Student: I have the log of a simulated field oxidation at 950 °C, advanced by forward Euler in steps of h = 5 min, and I am to find the two rate constants behind it. The thicknesses were made for the exercise and rounded to 0.1 nm. From time zero to 60 min they read, in nm:

x₀ to x₆: 20.0, 71.3, 111.9, 146.7, 177.8, 206.2, 232.4
x₇ to x₁₂: 256.9, 280.1, 302.1, 323.0, 343.1, 362.4

The model is the Deal–Grove law dx/dt = B/(A + 2x), with constants A > 0 and B > 0 and a starting thickness x₀ ≥ 0. Its solution X(t) satisfies

X² + AX = x₀² + Ax₀ + Bt.  (1)

Two later readings give me two linear equations for A and B. Why shouldn't I stop there?

Lecturer: Because your readings obey a difference equation. Write dₙ = xₙ₊₁ − xₙ. Forward Euler takes the rate at the start of each step, so

(A + 2xₙ)dₙ = Bh.  (2)

Every increment is positive, so the thickness rises and each increment is smaller than the one before. Now find how much x² + Ax changes in one step.

Student: By (A + 2xₙ)dₙ + dₙ², which is Bh + dₙ². Over N steps, with t = Nh, the intermediate thicknesses cancel:

xₙ² + Axₙ = x₀² + Ax₀ + Bt + S at n = N,  (3)

where S is the sum of the N squared increments. But surely that needs a small step?

Lecturer: You expanded a square and dropped nothing, so (3) holds for any h > 0. Subtract (1) and factor the difference:

xₙ − X = S/(A + xₙ + X) at n = N.  (4)

The right side is positive. Under our premises the computed oxide is too thick after every step.

Student: Then I am stuck. The error depends on A and B, and those are my unknowns.

Lecturer: S is made of increments, and you can read them from the log. Split the run into two windows of six steps, each lasting τ = 6h. A window starts at n = m, with m = 0 for the first and m = 6 for the second. For each, define

Δ = xₘ₊₆ − xₘ,  P = xₘ₊₆² − xₘ²,  Q = P − S,

with S now summed over that window. Equation (3), applied to each window, gives

AΔ₁ + Q₁ = Bτ,  AΔ₂ + Q₂ = Bτ.

The increments fall, so D = Δ₁ − Δ₂ is positive and the solution is unique:

A = (Q₂ − Q₁)/D,  B = (Δ₁Q₂ − Δ₂Q₁)/(τD).  (5)

Student: The first window has Δ₁ = 212.4 nm, P₁ = 53609.8 nm² and S₁ = 7951.3 nm². The second has Δ₂ = 130.0 nm, P₂ = 77324.0 nm² and S₂ = 2835.8 nm². So

A = 349.9 nm,  B = 3999 nm²/min.

With these, (1) gives X = 352.3 nm at the end of the run. The overshoot is 10.1 nm, or 2.9 percent. Is that worth the trouble?

Lecturer: See what it does to the constants. Your first plan amounts to putting P in place of Q in (5). Call those results A* and B*. Since P = Q + S,

A − A* = (S₁ − S₂)/D,  B − B* = (Δ₂S₁ − Δ₁S₂)/(τD).

Each increment of the first window exceeds each increment of the second, so S₁ > S₂. Also, S/Δ is a weighted mean of a window's increments, so S₁/Δ₁ > S₂/Δ₂. Both differences are therefore positive. You would have reported A* = 287.8 nm and B* = 3825 nm²/min, too low by 17.7 and 4.4 percent.

Student: That can't be right. An oxide that is too thick should give a B that is too large.

Lecturer: The rate involves both constants. Cross-multiplying shows that B*/(A* + 2x) exceeds B/(A + 2x) for

x < (AB* − BA*)/[2(B − B*)] = 536 nm,

which covers the whole log. Over that range the smaller A* more than makes up for the smaller B*. The starred constants have absorbed the overshoot: with them, (1) passes through your last reading. Put them back into the Euler solver and (4) adds a fresh overshoot, so that the run ends at 374.0 nm instead of 362.4 nm.

The gap between the two curves of thickness against time, both drawn from (1) with x₀ = 20.0 nm, opens mostly in the first few steps, where the increments are largest, and is 10.1 nm at the end. Your readings follow the upper curve, that of A* and B*, although the constants behind them belong to the lower one. The Euler run with A* and B*, at the same h = 5 min, lies higher still.

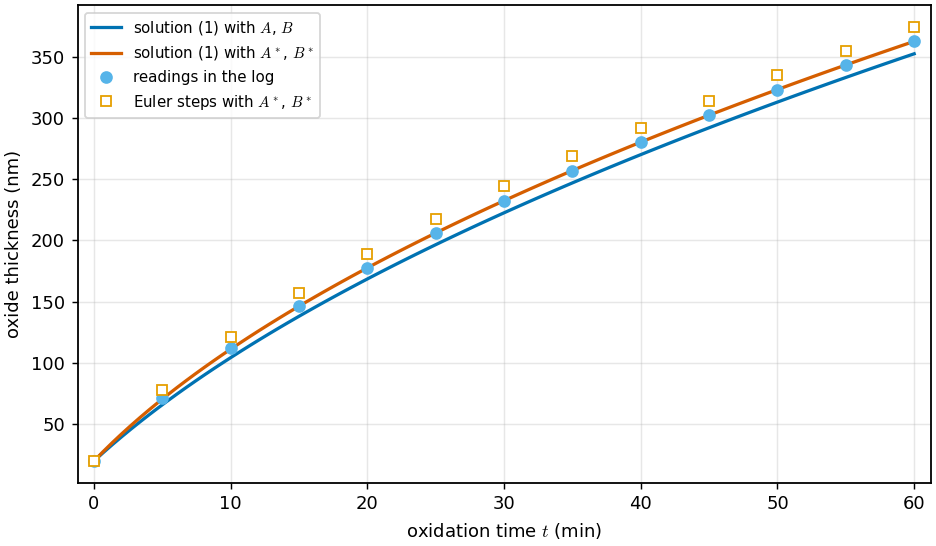

Student: I still distrust S. You build it from differences of rounded numbers, and you use thirteen readings where I used three. Haven't you traded a bias for noise?

Lecturer: Let reading n have an error εₙ, with |εₙ| ≤ η = 0.05 nm, half the rounding interval. We take h as known and work to first order in the errors. The left side of a window's equation can be written

G = AΔ + Q = Σ (A + 2xₙ)dₙ,

summed over its six steps. Differentiate with respect to each reading at fixed A. An interior reading occurs in two terms, and an end reading in one:

first reading: ∂G/∂xₘ = −(A + 2xₘ − 2dₘ),
interior readings: ∂G/∂xₙ = 2(dₙ − dₙ₋₁),
last reading: ∂G/∂xₘ₊₆ = A + 2xₘ₊₅.

Let g be the sum of these derivatives, each times its εₙ. Varying the two window equations gives Δ₁δA + g₁ = τδB and Δ₂δA + g₂ = τδB, and hence

δA = (g₂ − g₁)/D,  δB = (Δ₁g₂ − Δ₂g₁)/(τD).  (6)

Both errors are divided by D, the amount by which growth slows from one window to the next.

Student: And the five interior errors of a window can all add up.

Lecturer: They can, but their coefficients are all negative, so their magnitudes telescope to 2(dₘ − dₘ₊₅). In your data A + 2xₘ − 2dₘ is positive for both windows. Adding all the magnitudes then gives |g| ≤ ηK, with

K = 2(A + xₘ + xₘ₊₅ − dₘ₊₅).

We get K₁ = 1100 nm and K₂ = 1812 nm. The interior readings, which enter through S alone, contribute 50.2 nm and 10.4 nm, less than a twentieth in each case. From (6),

|δA| ≤ η(K₁ + K₂)/D = 1.77 nm,
|δB| ≤ η(Δ₂K₁ + Δ₁K₂)/(τD) = 10.7 nm²/min.

Student: But x₆ belongs to both windows. You have let it take its worst value twice.

Lecturer: One value does both jobs. Its coefficient is positive in g₁ and negative in g₂, and (6) subtracts g₁ from g₂ with positive weights. Raise x₀ to x₅ by η, lower x₆ to x₁₁ by η and raise x₁₂ by η. Every contribution to δA and δB is then positive, so both bounds are reached together.

Student: If I shift the readings that way and redo (5) without linearising, A rises by 1.77 nm and B by 10.7 nm²/min. Both agree with the bounds to within one percent. Leaving out S shifted A by 35 times its bound and B by 16 times its bound, so the bias I removed is far larger than the rounding error I am left with. What was the log made from?

Lecturer: From the assumed model values A = 350 nm and B = 4000 nm²/min. Your inferred constants miss them by 0.12 nm and 0.93 nm²/min, both inside the bounds that follow from (6).